# Constant-kernel coagulation: comments in the margin

**The statement.** Equal silica spheres are suspended in water, a model of a diluted polishing slurry. The sol is uniform, and so large that the mean densities determine the merging rates. Clusters merge irreversibly in pairs. Let $n_k(t)$ be the number of clusters of $k$ spheres per volume, $N=\sum_k n_k$, and let $n_0$ be the density of single spheres at $t=0$, when no other clusters exist. With one kernel $K$ for all pairs,

$$\frac{dn_k}{dt}=\frac K2\sum_{i+j=k}n_in_j-K\,n_kN .$$

The solution, with $\theta=t/\tau$ and $\tau=2/(Kn_0)$, is

$$N=\frac{n_0}{1+\theta},\qquad n_k=n_0\,\frac{\theta^{k-1}}{(1+\theta)^{k+1}} .$$

For $\theta\to\infty$ at fixed $k/\theta$ it tends to $n_0\,s^{-2}e^{-k/s}$ with $s=\theta$. The comments below derive these formulas and reproduce those for $n_1$, $n_2$ and $n_3$ on a ring of four sites.

## 1. On the factor one half

The sum runs over ordered pairs, so that $1+2$ and $2+1$ both appear in the gain of trimers. The factor $\tfrac12$ turns this double count into one merging rate $Kn_1n_2$. For equal partners the sum has one term, and the rate is $\tfrac12Kn_i^2$, because $n_i$ clusters form about $n_i^2/2$ distinct pairs in a large sol. Each such event removes two clusters of size $i$, which restores the full $Kn_i^2$ in the loss term.

Summation over $k$ gives $\tfrac12KN^2$ from the gain and $KN^2$ from the loss:

$$\frac{dN}{dt}=-\frac K2N^2,\qquad \frac1N=\frac1{n_0}+\frac{Kt}2 .$$

The termwise sum is admissible for the solution above, whose terms fall geometrically with $k$. If the rate law is instead written $dN/dt=-k_aN^2$, then $k_a=K/2$ and $\tau=1/(k_an_0)$.

## 2. On the meaning of $\tau$

At $t=\tau$ the number of clusters has halved, whereas the single spheres have fallen to one quarter. The latter reach one half at $t=(\sqrt2-1)\tau$, that is, at 0.414 $\tau$. The reason is that a merger of two single spheres lowers $N$ by one and $n_1$ by two, so that the initial slopes are $-n_0/\tau$ and $-2n_0/\tau$.

## 3. On the power $k-1$

The equation for $n_k$ contains, besides $N$, no cluster larger than $k$. Once $N$ is known, the equations can therefore be solved one after another. Put

$$n_k=\frac{n_0}{(1+\theta)^2}\,\varphi_k,\qquad p=\frac{\theta}{1+\theta},\qquad \frac{dp}{d\theta}=\frac1{(1+\theta)^2}.$$

The prefactor absorbs the loss term, and what remains is

$$\frac{d\varphi_k}{dp}=\sum_{i=1}^{k-1}\varphi_i\varphi_{k-i},\qquad \varphi_1=1,\qquad \varphi_k(0)=0\ \text{ for } k\ge2 .$$

Suppose $\varphi_i=p^{i-1}$ for all $i<k$. Each of the $k-1$ products then equals $p^{k-2}$, the sum is $(k-1)p^{k-2}$, and integration gives $\varphi_k=p^{k-1}$. Since $\varphi_1=1$, induction yields every $k$. With $q=1-p=1/(1+\theta)$,

$$n_k=n_0\,q^2p^{k-1},\qquad N=n_0\,q .$$

The factor $p^{k-1}$ looks like $k-1$ successes and $q^2$ like two failures. The next comment turns this reading into a model.

## 4. The smallest model: four sites on a ring

Place four spheres on a ring with four bonds between neighbours. All bonds are open at $t=0$. Each open bond closes independently of the others, at the prescribed rate

$$r(t)=\frac{KN(t)}2=\frac1{t+\tau}.$$

A closed bond stays closed. The probability that a given bond is open obeys $dq/dt=-q/(t+\tau)$ with $q(0)=1$, so $q=\tau/(t+\tau)=1/(1+\theta)$. This is the $q$ of comment 3, and $p=1-q$ is the probability of a closed bond.

The ring has sixteen states:

| closed bonds | arrangements | weight of each | clusters |
|---|---|---|---|
| 0 | 1 | $q^4$ | 1+1+1+1 |
| 1 | 4 | $pq^3$ | 2+1+1 |
| 2, adjacent | 4 | $p^2q^2$ | 3+1 |
| 2, opposite | 2 | $p^2q^2$ | 2+2 |
| 3 | 4 | $p^3q$ | chain of 4 |
| 4 | 1 | $p^4$ | closed ring of 4 |

Let $m_k$ be the expected number of clusters of size $k$. Reading down the table and using $p+q=1$,

$$m_1=4q^4+8pq^3+4p^2q^2=4q^2(q+p)^2=4q^2,$$
$$m_2=4pq^3+4p^2q^2=4pq^2,\qquad m_3=4p^2q^2 .$$

Per site these are $q^2$, $pq^2$ and $p^2q^2$, equal to $n_k/n_0$ of the infinite sol for $k=1,2,3$ at every time.

Four sites are the fewest on a ring for which trimers follow the general formula. A cluster of $k$ sites needs $k-1$ closed bonds and two open bonds at its ends. On a ring of $M$ sites these $k+1$ bonds are distinct if $k\le M-1$, and then $m_k=Mq^2p^{k-1}$. On three sites a chain of three has one open bond serving as both ends, and its weight contains $q$ in place of $q^2$. Trimers matter here because they are the first size whose gain has two ordered terms, $1+2$ and $2+1$.

## 5. On the largest clusters of the ring

The ring cannot tell a tetramer from anything larger. It still holds the right amount of material there. The probability that a site belongs to a cluster of four is $4p^3q+p^4$. In the sol, the fraction of spheres in clusters with $k\ge4$ is

$$1-q^2(1+2p+3p^2)=4p^3-3p^4=4p^3q+p^4 .$$

The ring thus collects the whole tail of the distribution in its last two rows, with the spheres correctly counted.

## 6. On why independent bonds obey the rate equation

Extend the ring to an infinite line with $n_0$ sites per unit volume of sol. This is a bookkeeping device and gives the aggregates no linear shape. Each cluster has one open bond at its right end, so there are $N=n_0q$ open bonds per volume. Those with a cluster of size $i$ on the left and one of size $j$ on the right have the density

$$n_0\,q\,(p^{i-1}q)(p^{j-1}q)=\frac{n_in_j}{N}.$$

They close at the rate $KN/2$, which gives $\tfrac12Kn_in_j$ for each ordered pair, the gain term of the statement. A cluster disappears when either of its two end bonds closes, at the total rate $2\cdot KN/2=KN$, which is the loss term. The half in the gain and the missing half in the loss thus have one origin: a cluster has two ends, and a merger uses one bond.

## 7. On the Brownian value of $K$

Let the clusters be spheres of radii $a_i$ and $a_j$ with diffusion coefficients $D_i$ and $D_j$. They do not interact before contact and stick at contact. Seen from one sphere, the other diffuses with $D=D_i+D_j$ towards an absorbing sphere of radius $R=a_i+a_j$. The steady profile that vanishes at $R$ and tends to $n$ far away is $c=n(1-R/r)$. The inward current $4\pi r^2D\,dc/dr=4\pi DRn$ gives

$$K_{ij}=4\pi(D_i+D_j)(a_i+a_j).$$

With the Stokes–Einstein relation $D_i=k_BT/(6\pi\eta a_i)$ for spheres in a liquid of viscosity $\eta$ with no slip at their surface,

$$K_{ij}=\frac{2k_BT}{3\eta}\left(2+\frac{a_i}{a_j}+\frac{a_j}{a_i}\right)\ \ge\ \frac{8k_BT}{3\eta}.$$

Equality holds for equal radii, and the radius then cancels. The familiar value $K=8k_BT/(3\eta)$ is therefore the kernel of equal spheres and the minimum over all pairs. If a cluster of $k$ spheres is treated as one sphere of $k$ times the volume, $K_{12}$ is 1.013 times this minimum, and the kernel for sizes 1 and 1000 is 3.02 times it.

The inequality gives the constant kernel a definite role. Under the Brownian kernel $dN/dt=-\tfrac12\sum_{i,j}K_{ij}n_in_j\le-\tfrac12KN^2$, where $K$ is the minimum. Hence $1/N$ grows at least as fast as in comment 1, and $n_0/(1+t/\tau)$ is an upper bound on the number of clusters.

## 8. The ring and the sol in numbers

Take a temperature of 298 K, an assumed viscosity of 0.001 Pa s, and an assumed initial density of 10¹⁰ spheres per cm$^3$. With the equal-sphere kernel used for all pairs,

- $K$ = 1.10 × 10⁻¹⁷ m$^3$/s,
- $\tau$ = 18.2 s.

After 60 s the reduced time is $\theta$ = 3.29, a bond is closed with probability $p$ = 0.767, and the sol holds 2.33 × 10⁹ clusters per cm$^3$. The ring column below comes from the table of sixteen states, the sol column from the general formula. The last column is the scaling form.

| $k$ | ring, $m_k/4$ | sol, $n_k/n_0$ | $n_k$ in cm$^{-3}$ | $s^{-2}e^{-k/s}$ |
|---|---|---|---|---|
| 1 | 0.0543 | 0.0543 | 5.43 × 10⁸ | 0.0681 |
| 2 | 0.0416 | 0.0416 | 4.16 × 10⁸ | 0.0503 |
| 3 | 0.0319 | 0.0319 | 3.19 × 10⁸ | 0.0371 |

The fraction of spheres in clusters of four or more is 0.767 in both models.

## 9. On four spheres in a box, which is a different model

One might instead enclose four spheres in a volume $V=4/n_0$ and let every pair of clusters merge at the rate $K/V=1/(2\tau)$. With $m$ clusters present, the next merger then has the rate $m(m-1)/(4\tau)$: in units of $1/\tau$ this is $3$, $\tfrac32$ and $\tfrac12$ for $m=4,3,2$. Solving these three steps in succession gives the mean number of clusters

$$\langle m\rangle=1+\tfrac95e^{-\theta/2}+e^{-3\theta/2}+\tfrac15e^{-3\theta}.$$

Its initial slope in $\theta$ is $-3$, whereas the rate equation for the same volume gives $4/(1+\theta)$ with slope $-4$. At the time of the table the box holds 1.35 clusters on average, while $4/(1+\theta)$ is 0.932, fewer than the one cluster that must remain.

The difference lies in the pairs. The box obeys $d\langle m\rangle/d\theta=-\tfrac14\langle m(m-1)\rangle$, the rate equation has $-\tfrac14\langle m\rangle^2$. A cluster in the box cannot merge with itself, and the number of partners fluctuates. The ring of comment 4 avoids both effects because its closing rate is prescribed by the infinite sol. For $M$ spheres in a box of volume $M/n_0$ the initial slope is $-(M-1)$ in place of $-M$, a relative deficit of $1/M$.

## 10. On peaks in time and order in size

For $k\ge2$ the density $n_k$ first rises and then falls. Setting the derivative of $\ln n_k$ to zero gives $(k-1)/\theta=(k+1)/(1+\theta)$, so the peak lies at $\theta=(k-1)/2$. Dimers peak at $\tau/2$ and trimers at $\tau$. Yet no larger size ever overtakes a smaller one: $n_{k+1}/n_k=p<1$ at every finite time. Single spheres remain the most numerous species, even while the mean size grows.

The peak condition $\theta=(k-1)/2$ is illustrated by the densities $n_k/n_0$ of single spheres, dimers and trimers, plotted against $\theta$ on logarithmic axes for a sol that starts as single spheres only. The dimer and trimer curves turn over at the marked times $\theta=\tfrac12$ and $\theta=1$. At late times the three curves draw together but do not cross.

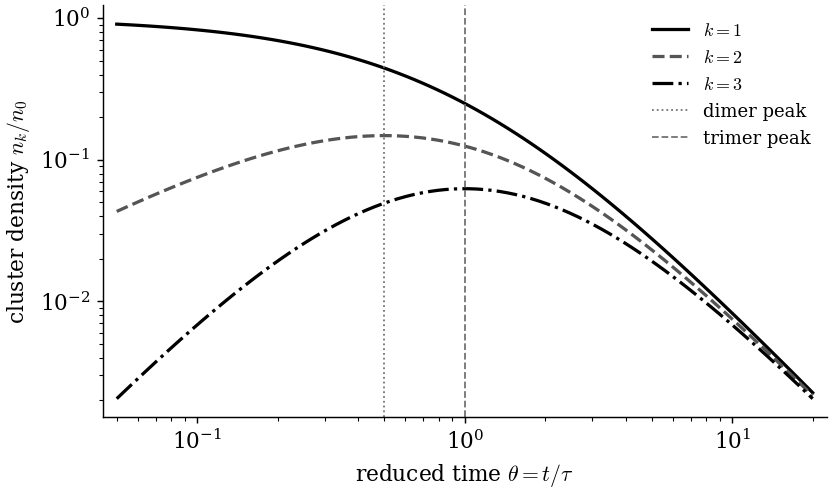

## 11. On three quantities called the size

The number average is $n_0/N=1+\theta$. The average weighted by spheres is $\sum k^2n_k/\sum kn_k$. Merging $i$ and $j$ raises $\sum k^2n_k$ by $(i+j)^2-i^2-j^2=2ij$ per event, so with $\sum kn_k=n_0$

$$\frac{d}{dt}\sum_kk^2n_k=\frac K2\sum_{i,j}2ij\,n_in_j=Kn_0^2,\qquad \frac{\sum k^2n_k}{n_0}=1+2\theta .$$

The $s$ of the scaling form is $\theta$ itself. For the sol of comment 8 the three values are 4.29, 7.58 and 3.29. The first and the last agree in ratio for $\theta\to\infty$, and the second tends to twice their value.

## 12. On the passage to the scaling form

Collecting powers of $\theta$ gives, before any limit,

$$\theta^2\,\frac{n_k}{n_0}=\left(1+\frac1\theta\right)^{-(k+1)} .$$

Let $\theta\to\infty$ with $x=k/\theta$ fixed. The right side tends to $e^{-x}$, which is the scaling form with $s=\theta$.

At finite $s$ the form exceeds $n_k/n_0$ for sizes $k<k^*$ and falls below it for $k>k^*$, where $k^*$ depends on $s$. With $\lambda=\ln(1+1/s)$, the quotient of the form to $n_k/n_0$ is $\exp[(k+1)\lambda-k/s]$. Since $\lambda<1/s$, it decreases with $k$ and passes through one at

$$k^*=\frac{\lambda}{1/s-\lambda},\qquad \frac{k^*}{s}\to2\ \text{ for } s\to\infty .$$

For the sol of comment 8, $k^*$ = 6.89, so all three sizes of the table lie on the side of excess.

The form also misses some spheres when summed over whole numbers $k$:

$$\sum_{k=1}^\infty\frac{k}{s^2}e^{-k/s}=\frac1{4s^2\sinh^2(1/2s)}<1,$$

because $\sinh y>y$ for $y>0$. Here the sum is 0.9923. It tends to one as $s\to\infty$, in agreement with $\int_0^\infty xe^{-x}dx=1$.

## 13. On what the sol forgets

From $1/N=1/n_0+Kt/2$ it follows that $N<2/(Kt)$ at every time, whatever the initial density. For $t\gg\tau$ the bound becomes the value, and $n_0$ drops out of the number of clusters. It survives in their mean size, $n_0/N\to Kn_0t/2$. At the time of comment 8 the bound is 3.04 × 10⁹ per cm$^3$, and the ratio of $N$ to it is $\theta/(1+\theta)=p$, the probability that a bond of the ring is closed.